# A stable charge state without a majority

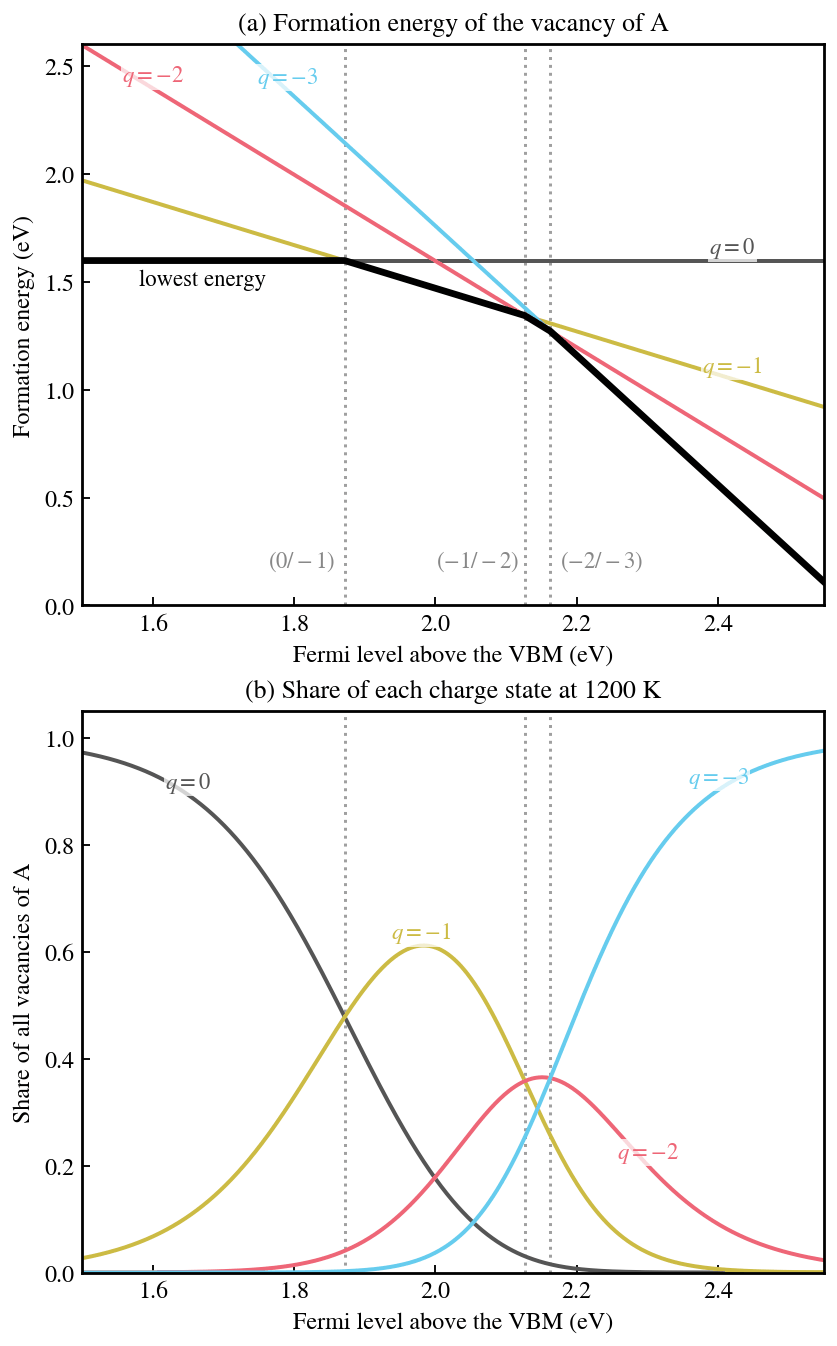

**Figure 1.** Vacancy of A in a model compound AB, from corrected supercell energies. (a) Formation energy for charges $q$ (in units of $e$) against the Fermi level, measured from the valence-band maximum (VBM); black marks the lowest energy. (b) Equilibrium shares at 1200 K, from Boltzmann factors with equal degeneracies. Dotted lines mark the charge-transition levels.

## From stability window to population

Each line in Fig. 1a has slope $q$, so the black envelope steepens at every transition. The spacing $U$ between successive levels is the window in which one charge state is lowest: about 0.25 eV for $q=-1$, but only 0.04 eV for $q=-2$.

Figure 1b adds temperature. The dotted lines now mark equal shares of two successive states. Midway between two levels, both neighbours of the enclosed state lie $U/2$ higher, so its share is approximately

$$s=\frac{1}{1+2e^{-U/(2k_\mathrm{B}T)}}.$$

With $k_\mathrm{B}T=0.103$ eV, this gives 0.63 for $q=-1$; the yellow maximum lies slightly lower because the formula omits the fourth state. For $U\ll k_\mathrm{B}T$, $s$ approaches one third, the value for three states of equal energy. The salmon maximum is close to this limit: even where $q=-2$ is the most stable state, most vacancies carry another charge.